# How zero-point noise cancels the first quantum correction

A resistor $R$, independent of frequency and in equilibrium at temperature $T$, has the classical voltage noise spectrum $4kTR$. In quantum theory, the one-sided, symmetrised spectrum is

$$S(f)=4R\left[\frac{hf}{e^{x}-1}+\frac{hf}{2}\right],\qquad x=\frac{hf}{kT},$$

where $f$ is the frequency. The bracket is the mean energy of an oscillator at that frequency, a thermal part plus a zero-point part. The figure evaluates this formula, first part by part and then for the sum.

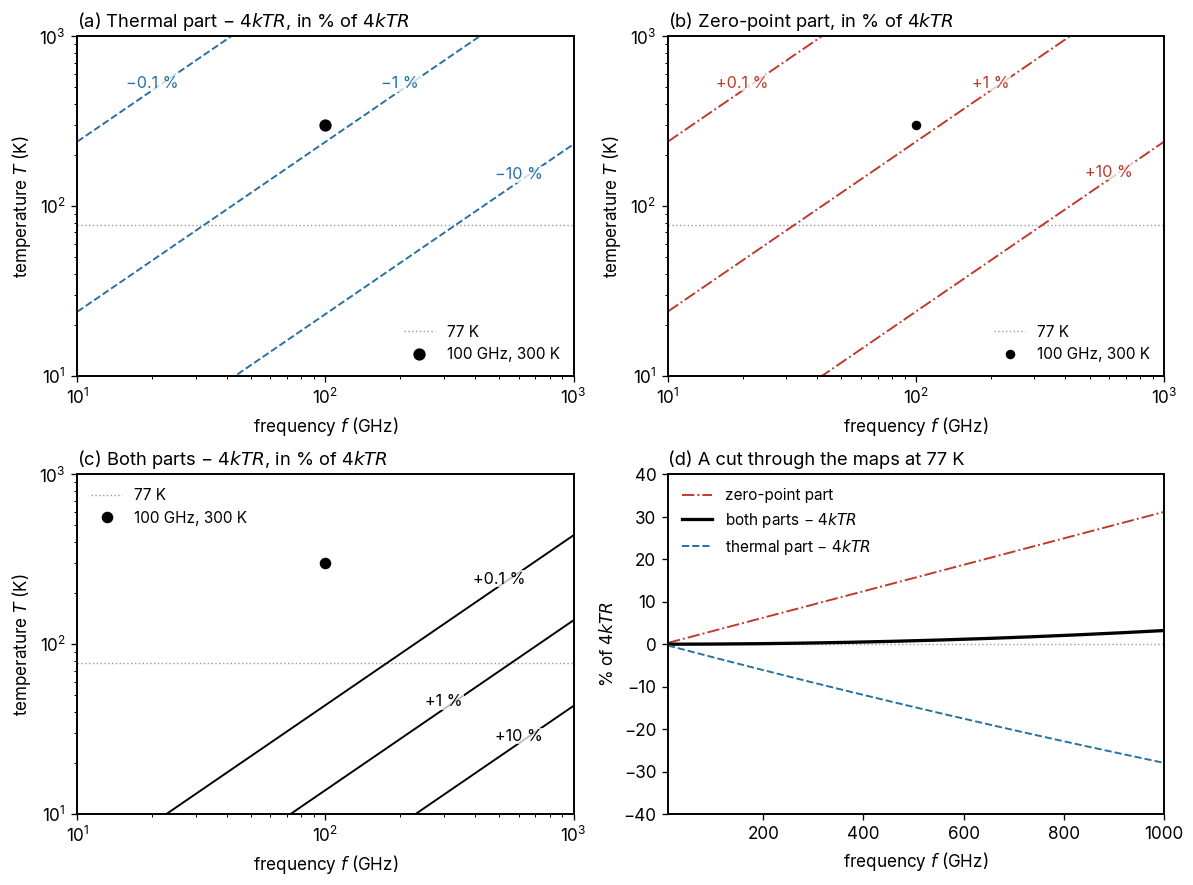

**The thermal part.** In panel (a), every contour rises in proportion to $f$, so the deviation depends only on the ratio $f/T$. The spacing of the contours gives the power law. Follow the dotted 77 K line from −1 % to −10 %: the frequency grows about tenfold, as does the deficit. The thermal part falls short of $4kTR$ to first order in $x$.

**The zero-point part.** Panel (b) has the opposite sign and almost the same contours. Its value relative to $4kTR$ is exactly $x/2$, while the thermal deficit begins with the same term:

$$\frac{x}{e^x-1}-1=-\frac{x}{2}+\frac{x^2}{12}-\dots$$

**The sum.** In panel (c), the contours have moved far towards high frequency and low temperature, and they have also drawn closer together. Along the 77 K line, going from +0.1 % to +1 % now takes a factor of only about $\sqrt{10}$ in frequency. That is the mark of a quadratic law: the linear terms have cancelled, leaving $x^2/12$. Symmetry makes the cancellation exact, since the full ratio $S/4kTR=(x/2)\coth(x/2)$ is even in $x$ and can contain no odd power.

The quadratic law also gives the excess at the black dot, which lies well away from any contour. Read the temperature at which the +0.1 % line passes 100 GHz, divide it by 300 K, and square the ratio. Multiplied by 0.1 %, this gives an excess of about 0.002 %. In panel (a), the same dot sits close to the −1 % line.

**What survives.** Panel (d) shows where the remainder comes from. The red line is straight, whereas the blue curve bends gently upwards. Add their values at the right-hand edge and you recover the height of the black curve: the total excess is the curvature of the thermal part, with its slope at the origin removed.

Which map applies depends on the measurement. The symmetrised voltage noise follows panel (c). The net power per unit bandwidth delivered to a matched absorber at zero temperature is $hf/(e^x-1)$, because the absorber sends back its own $hf/2$. Relative to $kT$, that power follows panel (a), and its quantum correction remains first order.